Silver ions in a sputtered SiO₂ film: potential offset, diffusivity and source concentration from permeation data

Problem

A SiO₂ film of thickness L lies between a silver anode at x = 0 and a counter electrode at x = L that absorbs every arriving Ag⁺ ion. At t = 0 the film is free of ions, and from then on the anode side is held at concentration C₀. I have the steady ion flux J and the time lag θ at two applied biases U. The lag is the time at which the late, straight part of the collected amount per area, extended backwards, crosses zero.

The readings are made up for this exercise and rounded as data are:

T = 450 K, L = 20 ± 0.4 nm
Run 1: U₁ = 0.02 V, J₁ = 1.94 × 10⁵ cm⁻² s⁻¹, θ₁ = 2930 s
Run 2: U₂ = 0.30 V, J₂ = 9.41 × 10⁵ cm⁻² s⁻¹, θ₂ = 1650 s

The standard uncertainty is 2 % for each flux and 2 % for each lag. I take all errors as independent, and T and the biases as free of error.

Wanted: the diffusivity D, the concentration C₀, and the offset V₀ between the applied bias and the potential drop V = U + V₀ across the oxide. V₀ and C₀ are taken to be the same in both runs.

Model

I assume a uniform field, charge number 1, constant D and the Einstein relation μ = eD/kT. With v the drift velocity towards the counter electrode,

∂C/∂t = D ∂²C/∂x² − v ∂C/∂x,
P = vL/D = eV/kT.

The Laplace transform in time, with variable s, is solved by

Ĉ(x,s) = (C₀/s) exp(Px/2L) sinh[q(1 − x/L)]/sinh q,
q² = P²/4 + sL²/D.

At x = L the concentration vanishes, so the exit flux is −D ∂C/∂x. Its transform is F(s)/s, with

F(s) = (C₀D/L) exp(P/2) q/sinh q.

The collected amount has the transform F(s)/s². The poles of F lie at q = inπ, n = 1, 2, …, which means s = −(D/L²)(n²π² + P²/4). These are negative and give decaying terms. What survives at late times comes from s = 0:

Q(t) → F(0) t + F′(0) = J (t − θ), θ = −F′(0)/F(0).

Carrying out the derivative gives

J = (C₀D/L) h(P), h(P) = P/(1 − e^(−P)),
θ = (L²/D) f(P), f(P) = G(P)/P, G(P) = coth(P/2) − 2/P.

The same results in terms of v are J = vC₀/(1 − e^(−P)) and θ = (L/v) G(P). For P → 0, f → 1/6 and θ → L²/(6D). For P → ∞, G → 1 and θ → L/v = L²/(μV).

Step 1: the offset from the flux ratio

D, C₀ and L cancel in the ratio of the fluxes:

J₂/J₁ = h(P₁ + Δ)/h(P₁), Δ = e(U₂ − U₁)/kT.

Here Δ = 7.22 and J₂/J₁ = 4.85. Before solving I want to know whether the root is unique. Differentiation gives

d ln h/dP = [1 − G(P)]/2,
d ln(J₂/J₁)/dP₁ = −(G₂ − G₁)/2.

The slope of G is G′ = 2/P² − 1/[2 sinh²(P/2)]. It is positive because |sinh(P/2)| > |P/2| for P ≠ 0. So G₂ > G₁, the ratio falls steadily with P₁, and there is one root at most. Solving numerically:

P₁ = 1.24, P₂ = P₁ + Δ = 8.46,
V₀ = (kT/e)P₁ − U₁ = 28.1 mV.

Step 2: the diffusivity from the first lag

Either lag would give D. Their sensitivities to an error in P are set by

m(P) = d ln f/dP = G′/G − 1/P,

with m₁ = −0.039 and m₂ = −0.082. The first is smaller in magnitude, so I use run 1 and keep θ₂ for a check:

D = L² f(P₁)/θ₁ = 2.22 × 10⁻¹⁶ cm² s⁻¹.

The pure drift formula applied to run 2, with P₂ as found, would have set G₂ = 1 and so raised the D inferred from θ₂ by the factor 1/G₂ = 1.31.

Step 3: the source concentration

C₀ = J₁L/[D h(P₁)] = J₁θ₁/[L f(P₁) h(P₁)] = 1.00 × 10¹⁵ cm⁻³.

How the errors carry through

I write δ for a small relative error, and dP for the common error of P₁ and P₂. The slope of the flux ratio gives

dP = κ(δJ₁ − δJ₂), κ = 2/(G₂ − G₁) = 3.56.

A flux error is thus multiplied by κ on its way into P. With r_J the relative uncertainty of a flux,

u(V₀) = (kT/e) κ √2 r_J = 3.9 mV.

For the diffusivity,

δD = 2δL − δθ₁ + m₁κ(δJ₁ − δJ₂).

Adding the independent parts in quadrature gives 4.5 %. The thickness term is the largest, since L enters squared.

For C₀ I must not treat J₁ and P₁ as independent, because J₁ has already been used to find P₁. Substituting dP first,

δC₀ = (1 − a)δJ₁ + aδJ₂ + δθ₁ − δL,
a = κ[m₁ + (1 − G₁)/2] = 1.28.

Since a > 1, the coefficient of δJ₁ is negative: a reading of J₁ that is too high makes C₀ too low. It raises P₁, and the product f(P₁)h(P₁) then grows by a larger factor than J₁ itself. In quadrature the relative uncertainty of C₀ is 3.9 %.

Check with the unused lag

The model predicts

θ₂ = θ₁ f(P₂)/f(P₁) = 1630 s,

against the reading of 1650 s. Thickness cancels here. The logarithm of reading over prediction has the error

δθ₂ − δθ₁ − (m₂ − m₁)κ(δJ₁ − δJ₂),

whose standard uncertainty is 2.9 %. The difference found is 1.4 %, within one standard uncertainty. The four readings are therefore consistent with three parameters.

The time lag θ is plotted against the applied bias U for L = 20 nm and T = 450 K, with the D and V₀ found above. The full result starts close to the diffusion limit L²/(6D) and at high bias approaches the pure drift formula L²/(μV) from below. The reading of run 1 lies on the curve by construction, since it fixed D, while that of run 2 was not used in the fit and still falls close to it.

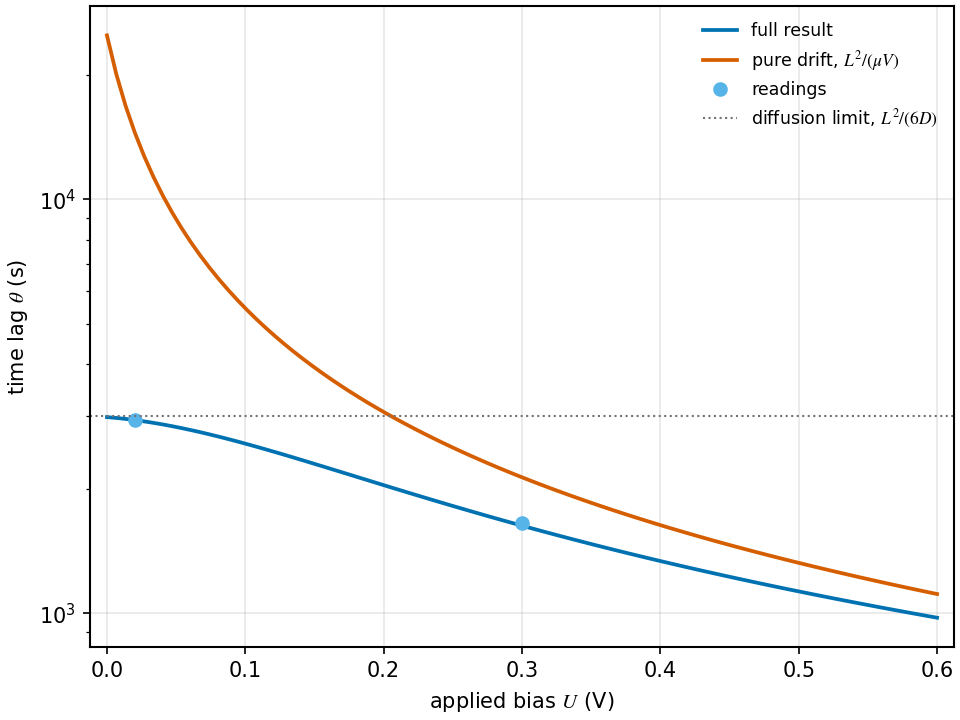

Is the uniform field consistent with the C₀ found?

The steady uniform-field profile,

C(x) = C₀[1 − e^(−P(1 − x/L))]/(1 − e^(−P)),

nowhere exceeds C₀. With the electrode potentials fixed, its charge therefore adds a potential between zero and that of a uniform density eC₀, whose maximum is

φₘ = eC₀L²/(8εᵣε₀).

For an assumed relative permittivity εᵣ = 4, φₘ = 0.23 mV. For any potential φ(x) the steady flux is

J = DC₀/∫₀ᴸ exp{e[φ(x) − φ(0)]/kT} dx.

Inserting the added potential enlarges the integral by at most the factor exp(eφₘ/kT). The flux then drops by at most 0.58 %, at either bias. That is below the reading uncertainty of the flux, so for the steady fluxes the uniform field is consistent with the C₀ it yields.

Result

V₀ = 28.1 ± 3.9 mV
D = 2.22 × 10⁻¹⁶ cm² s⁻¹, ± 4.5 %
C₀ = 1.00 × 10¹⁵ cm⁻³, ± 3.9 %